Sublimation flux of AlF₃ across a heater–showerhead gap

A heater covered with aluminium fluoride faces a cooler showerhead across a gap filled with carrier gas. AlF₃ sublimes from the heater, crosses the gap and condenses on the showerhead. We derive the net flux J, the number of molecules transferred per unit area and time, counted positive from heater to showerhead. The two faces and the gas turn out to act as three resistances in series. We then bound the error of the approximation used to solve the transport equation, and evaluate the flux for a model heater at 10 mTorr.

1. Premises

P1. Geometry. The hot face (the heater, at temperature T_h) lies at x = 0 and the cold face (the showerhead, at T_c < T_h) at x = L. Both are flat, laterally unbounded and covered with solid AlF₃. The state is steady, and no vapour is created or removed inside the gap.

P2. Dilute vapour. The vapour is an ideal gas of one kind of molecule, of mass m. Its molecules collide with the carrier gas and not with each other. The carrier is uniform, at rest and at pressure p.

P3. Nearly isothermal gap. Molecular speeds and collision rates are evaluated at the single temperature T = (T_h + T_c)/2. The face temperatures enter through the saturation densities n_h = p_sat(T_h)/(kT_h) and n_c = p_sat(T_c)/(kT_c). Here p_sat is the saturation pressure of the solid and k is Boltzmann's constant. We write Δn = n_h − n_c and take it to be positive.

P4. Faces. An arriving molecule sticks with probability α, where 0 < α ≤ 1. This probability is independent of velocity and equal on the two faces. A molecule that does not stick returns to the gas. The sublimation rate of a face is set by its temperature and does not depend on the arriving flux. All departing molecules, sublimed or rejected, leave diffusely: they have the velocity distribution of molecules crossing a plane in an equilibrium gas.

P5. Collisions. A vapour molecule collides with the carrier at a rate ν that is independent of its velocity and, at fixed T, proportional to p. Each collision gives it a new velocity drawn from the Maxwell distribution at T. This is the relaxation-time model.

A sixth premise, which closes the transport equations, is stated in Section 5.

2. Velocity averages

Let u be the velocity component along x. Under P4 and P5 the other two components have no influence on motion across the gap, so we work with u alone. Its Maxwell distribution is

φ(u) = √(m/(2πkT)) exp(−mu²/(2kT)).   (1)

We need three integrals over the molecules that move in one direction:

∫₀^∞ φ du = 1/2,
∫₀^∞ uφ du = √(kT/(2πm)) = v̄/4 ≡ w,
∫₀^∞ u²φ du = kT/(2m).   (2)

The first holds because φ is even and normalised. The second follows from the substitution y = mu²/(2kT), with v̄ = √(8kT/(πm)) the mean molecular speed. The third is half the variance of φ. The second integral says that an equilibrium vapour of density n sends a flux wn through any plane from each side.

Out of equilibrium, write the number of molecules per unit volume with velocity between u and u + du as φ(u)ψ(x,u) du. The function ψ has the unit of a number density, and in equilibrium it equals n for every u. With the notation ⟨A⟩ = ∫ φA du, taken over all u, the local density and the net flux are

n = ⟨ψ⟩,   J = ⟨uψ⟩.   (3)

3. The balance at each face

First place the hot face in its own saturated vapour. Molecules arrive at the rate wn_h, and αwn_h of them stick per unit area and time. In equilibrium the solid neither grows nor shrinks, so it must sublime at the same rate αwn_h. By P4 it keeps this rate when the vapour is not saturated. The same argument gives αwn_c for the cold face.

Now let I be the flux arriving at a face and Γ the flux leaving it, both counted positive. The departing flux is the sublimed flux plus the rejected part of the arriving flux:

Γ_h = αwn_h + (1 − α)I_h,
Γ_c = αwn_c + (1 − α)I_c.   (4)

By P1, what the hot face loses the cold face gains:

J = Γ_h − I_h = I_c − Γ_c.   (5)

Put Γ_h = I_h + J into the first line of (4). This gives αI_h = αwn_h − J. Putting Γ_c = I_c − J into the second line gives αI_c = αwn_c + J. The four one-way fluxes are therefore

I_h = wn_h − J/α,   Γ_h = wn_h − (1/α − 1)J,
I_c = wn_c + J/α,   Γ_c = wn_c + (1/α − 1)J.   (6)

Add the two fluxes at each face and divide by 2w:

(Γ_h + I_h)/(2w) = n_h − JR_s,
(Γ_c + I_c)/(2w) = n_c + JR_s,   (7)

where

R_s = (1/w)(1/α − 1/2) = (4/v̄)(1/α − 1/2).   (8)

R_s is the resistance of one face: a density difference divided by a flux, with the unit s/m. The term −1/2 arises because the mean of the arriving and departing fluxes differs from the arriving flux by J/2. Equations (4) to (8) use no assumption about the velocities of the arriving molecules.

4. Transport through the carrier gas

Consider the molecules of velocity u in a thin slice of the gap. Free flight removes them at the net rate uφ ∂ψ/∂x per unit volume and unit velocity interval. Collisions remove them at the rate νφψ. Collisions also redistribute all n molecules over the Maxwell distribution, which adds νφn. In the steady state these rates balance, and division by φ gives the kinetic equation

u ∂ψ/∂x = ν(n − ψ).   (9)

Average (9) over velocity. The right side vanishes because ⟨ψ⟩ = n, so

dJ/dx = 0.   (10)

The flux is the same at every plane. Next multiply (9) by u and average. Since ⟨u⟩ = 0 and ⟨uψ⟩ = J,

d⟨u²ψ⟩/dx = −νJ.   (11)

Multiplied by m, this is a force balance: the gradient of the vapour's momentum flux equals the friction exerted by the carrier. It contains the new unknown ⟨u²ψ⟩, so one more relation is needed.

5. The two-stream closure and the flux

P6. Two streams. At each x, approximate ψ by one value n₊(x) for all u > 0 and another value n₋(x) for all u < 0. Require this form to satisfy the averaged equations (10) and (11) and the face balances (4), in place of the full equation (9).

With the integrals (2), the two-stream form gives

n = (n₊ + n₋)/2,
J = w(n₊ − n₋),
⟨u²ψ⟩ = (kT/m)(n₊ + n₋)/2 = (kT/m)n.   (12)

Insert the last line into (11):

J = −D dn/dx,   with D = kT/(mν).   (13)

This is Fick's law, and it identifies D as the diffusion coefficient of the vapour in the carrier. By P5, D is inversely proportional to p. Because J is constant, the density falls linearly across the gap, and integration gives n(0) − n(L) = JL/D.

At the hot face the stream with u > 0 is departing and the other is arriving, so Γ_h = wn₊(0) and I_h = wn₋(0). At the cold face the roles are reversed: I_c = wn₊(L) and Γ_c = wn₋(L). By the first line of (12), the left sides of (7) are then the vapour densities n(0) and n(L) next to the faces. The total difference Δn is made up of three drops:

n_h − n(0) = JR_s   (hot face),
n(0) − n(L) = JL/D   (gas),
n(L) − n_c = JR_s   (cold face).

On adding them, the unknown densities n(0) and n(L) cancel and Δn = J(L/D + 2R_s). With (8), the sublimation flux under P1 to P6 is

J = (n_h − n_c) / [L/D + (8/v̄)(1/α − 1/2)].   (14)

To compare the resistances, define the mean free path λ = v̄/ν. Since kT/m = πv̄²/8, equation (13) gives D = (π/8)v̄λ. The gas resistance in units of 1/w is then

g = wL/D = (2/π)(L/λ),   (15)

and (14) takes the form

J = wΔn / (2/α − 1 + g).   (16)

The faces contribute 2/α − 1 to the denominator and the gas contributes g, which is proportional to the product pL.

6. The two limits

Diffusive limit. When g ≫ 2/α − 1, equation (14) reduces to

J_diff = DΔn/L.   (17)

The drops at the faces become small fractions of Δn, so the vapour next to each face approaches saturation. The flux is independent of α and inversely proportional to both the pressure and the gap.

Free-molecular limit. When g tends to zero, equation (14) becomes

J_fm = [α/(2 − α)] (v̄/4) Δn.   (18)

This flux depends on neither p nor L. The drop across the gas vanishes and the two equal drops at the faces share Δn, so the vapour has the uniform density (n_h + n_c)/2.

Equation (18) can be checked without P6 by following single molecules. With no collisions, a molecule sublimed from the heater reaches the showerhead and sticks with probability α. To have another chance there, it must be rejected by both faces, which has probability (1 − α)². Its total probability of ending on the showerhead is the geometric series

α[1 + (1 − α)² + (1 − α)⁴ + …] = α/[1 − (1 − α)²] = 1/(2 − α).

Multiply by the sublimation rate αwn_h and subtract the corresponding transfer in the opposite direction. The result is αwΔn/(2 − α), which is (18).

Crossover. The gas and the pair of faces have equal resistance when g = 2/α − 1. If g is known at a pressure p, its proportionality to pressure places this crossover at

p* = p(2/α − 1)/g,   (19)

and (16) can be written J = J_fm/(1 + p/p*). A smaller sticking probability raises p*, so the flux stays near its free-molecular value up to a higher pressure.

7. Bounds on the error of the closure

In this section J stands for the flux that follows from P1 to P5 and the full kinetic equation (9), without P6. We show that it lies between two closed expressions, of which the upper one is (14).

Lower bound. Let τ be the probability that a molecule leaving one face makes its next wall contact at the opposite face. By mirror symmetry τ is the same in both directions. By P2 the molecules move independently, so the flux arriving at the hot face is I_h = (1 − τ)Γ_h + τΓ_c. Equation (5) then gives J = τ(Γ_h − Γ_c). Insert Γ_h and Γ_c from (6) and solve for J:

J = wΔn / (2/α − 2 + 1/τ).   (20)

This flux is positive and increases with τ, so a lower bound on τ gives a lower bound on J.

A molecule that leaves with velocity u needs a time L/u to cross, and it avoids all collisions with probability exp(−νL/u). Every such molecule reaches the opposite face, so τ is at least the mean of this probability over the departing molecules. By P4 their velocities have the normalised distribution uφ/w. The mean of the exponent's magnitude is, by (2) and (15),

(1/w) ∫₀^∞ (νL/u) uφ du = νL/(2w) = 2L/λ = πg.

The exponential is a convex function, so by Jensen's inequality its mean is at least the exponential of the mean. Hence τ ≥ exp(−πg), and (20) gives

J ≥ J_min = wΔn / [2/α − 2 + exp(πg)].   (21)

Upper bound. Define Q(x) = ⟨uψ²⟩/2. Multiply (9) by ψ and average. Because ⟨n(n − ψ)⟩ = 0, the result can be written

dQ/dx = ν⟨ψ(n − ψ)⟩ = −ν⟨(ψ − n)²⟩.

Since ⟨u⟩ = 0, the flux is also J = ⟨u(ψ − n)⟩. The Cauchy–Schwarz inequality therefore gives J² ≤ (kT/m)⟨(ψ − n)²⟩. With D = kT/(mν) it follows that dQ/dx ≤ −J²/D, and integration across the gap gives

Q(0) − Q(L) ≥ J²L/D.   (22)

At the hot face the departing molecules have ψ = Γ_h/w by P4, and they contribute Γ_h²/(2w) to Q(0). The arriving molecules contribute −(1/2)∫|u|φψ² du, taken over u < 0. For them the Cauchy–Schwarz inequality gives I_h² ≤ w∫|u|φψ² du. The cold face is treated in the same way with the directions reversed. Factorising the differences of squares and using (5) and (7),

Q(0) ≤ (Γ_h² − I_h²)/(2w) = J(n_h − JR_s),
Q(L) ≥ (I_c² − Γ_c²)/(2w) = J(n_c + JR_s).

Combining these with (22) gives J²L/D ≤ J(Δn − 2JR_s). Divide by the positive J and rearrange:

J ≤ J_max = Δn/(L/D + 2R_s).   (23)

Thus, within P1 to P5, equation (14) is an upper bound on the flux at every pressure. As g tends to zero, J_min and J_max both tend to J_fm, so the error of the closure vanishes in the free-molecular limit.

8. The saturation densities and the single temperature

Take the sublimation enthalpy per molecule, ΔH, to be constant, and omit the volume of the solid beside that of the ideal vapour. The Clausius–Clapeyron equation, d ln p_sat/dθ = ΔH/(kθ²) at temperature θ, then integrates to

p_sat(θ) = p_sat(T_h) exp[−B(1/θ − 1/T_h)],   with B = ΔH/k.   (24)

The saturation density is n_sat(θ) = p_sat(θ)/(kθ), which supplies n_h and n_c.

The effect of using one temperature for the molecular speeds can be calculated in the free-molecular limit. There every molecule crosses the gap, and its sticking probability does not depend on its speed. Let each face emit at its own temperature, and let w_h and w_c be the values of w at T_h and T_c. The sublimation rates become αw_h n_h and αw_c n_c, while the geometric series of Section 6 is unchanged. The two-temperature flux is

J_2T = [α/(2 − α)] (w_h n_h − w_c n_c).   (25)

As T_h − T_c tends to zero, the differences in (18) and (25) turn into derivatives. Using d ln w/dT = 1/(2T) and d ln n_sat/dT = B/T² − 1/T, we find

J_2T/J_fm → 1 + (d ln w/dT)/(d ln n_sat/dT) = 1 + 1/[2(B/T − 1)].   (26)

The correction survives for small temperature differences, because it and the driving difference Δn both shrink in proportion to T_h − T_c. Premise P3 therefore calls for ΔH ≫ kT as well as T_h − T_c ≪ T: the saturation density must change much faster with temperature than the molecular speed does.

9. Numerical illustration: a heater at 10 mTorr

The given conditions are a heater at T_h = 870 K, a showerhead at T_c = 830 K, a gap L = 5 mm, a carrier pressure p = 10 mTorr (1.33 Pa) and a molecular mass m = 84 amu.

The following values are assumed parameters of a model fluoride layer and carrier gas. The results belong to this model and are not data for AlF₃.

Saturation pressure at T_h: 0.002 Pa
Sublimation enthalpy ΔH: 3 eV per molecule
Sticking probability α: 0.1
Diffusion coefficient D at this p and T: 4 m²/s
Mass density ρ of the solid on both faces: 3 g/cm³

Premises. The mean temperature is T = 850 K. The ratios that should be small are p_sat(T_h)/p = 0.0015 for P2, and (T_h − T_c)/T = 0.047 and kT/ΔH = 0.024 for P3.

Driving difference. Equation (24) gives p_sat(T_c) = 2.91 × 10⁻⁴ Pa. The saturation densities are n_h = 1.67 × 10¹¹ cm⁻³ and n_c = 2.54 × 10¹⁰ cm⁻³, so Δn = 1.41 × 10¹¹ cm⁻³.

Regime. The mean speed is v̄ = 463 m/s. The mean free path is λ = 8D/(πv̄) = 22.0 mm, which is 4.4 times the gap. Equation (15) gives g = 0.145, against 2/α − 1 = 19 for the faces. By (19) the crossover pressure is p* = 1.31 Torr, more than a hundred times the operating pressure.

Flux. The two terms in the denominator of (14) are

L/D = 0.00125 s/m,
(8/v̄)(1/α − 1/2) = 0.164 s/m.

The gas accounts for 0.76 % of the total resistance, and the flux is

J = 8.53 × 10¹³ cm⁻² s⁻¹.

The free-molecular formula (18) gives 8.60 × 10¹³ cm⁻² s⁻¹. The diffusive formula (17), which omits the resistance of the faces, would give 132 times the flux of (14).

The plot below shows the flux (14) against the carrier pressure, with the gap and the face temperatures held fixed and D inversely proportional to p. For α = 0.1 the flux stays close to J_fm at the operating pressure, falls to half of it at p* = 1.31 Torr and then approaches the diffusive limit (17). For α = 1 the low-pressure flux is higher and the fall begins earlier, but the curve approaches the same diffusive line.

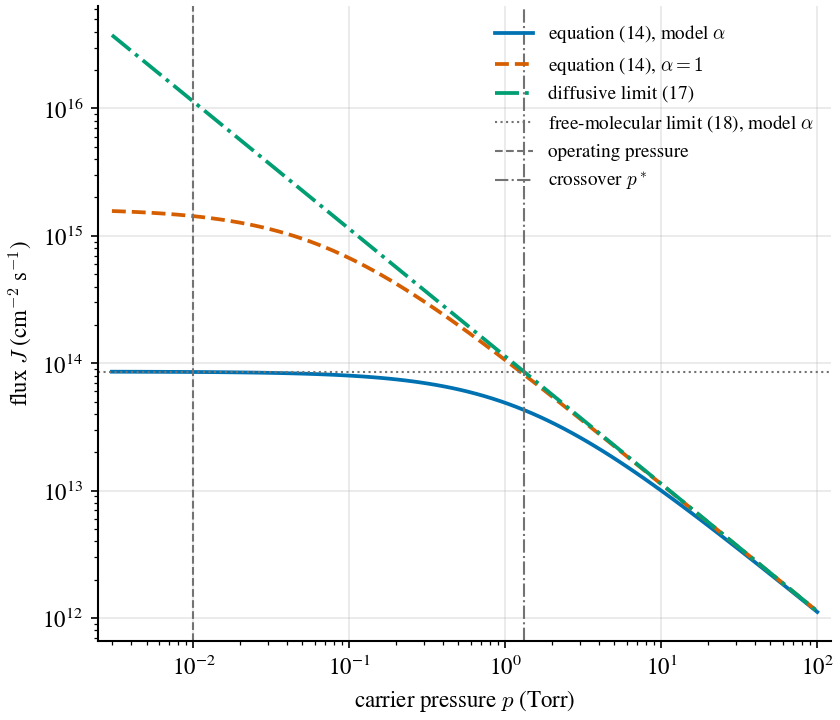

Errors within the model. The lower bound (21) is J_min = 8.34 × 10¹³ cm⁻² s⁻¹. By (21) and (23), collisions with the carrier reduce the flux below J_fm by between 0.76 % and 2.9 %. To this accuracy the transfer is free-molecular. Letting each face emit at its own temperature, as in (25), raises the free-molecular flux by 1.6 %.

Sensitivity. According to (16), doubling the gap or the carrier pressure lowers the flux by 0.75 %, whereas doubling the sticking probability multiplies it by 2.09. The faces control the transfer in this model.

Layer thickness. Each molecule occupies a volume m/ρ in the solid, so the layer on the heater recedes at the speed Jm/ρ = 0.0397 nm/s. As long as the heater stays covered, it loses 143 nm of fluoride in one hour (3600 s), and the deposit on the showerhead grows by the same thickness.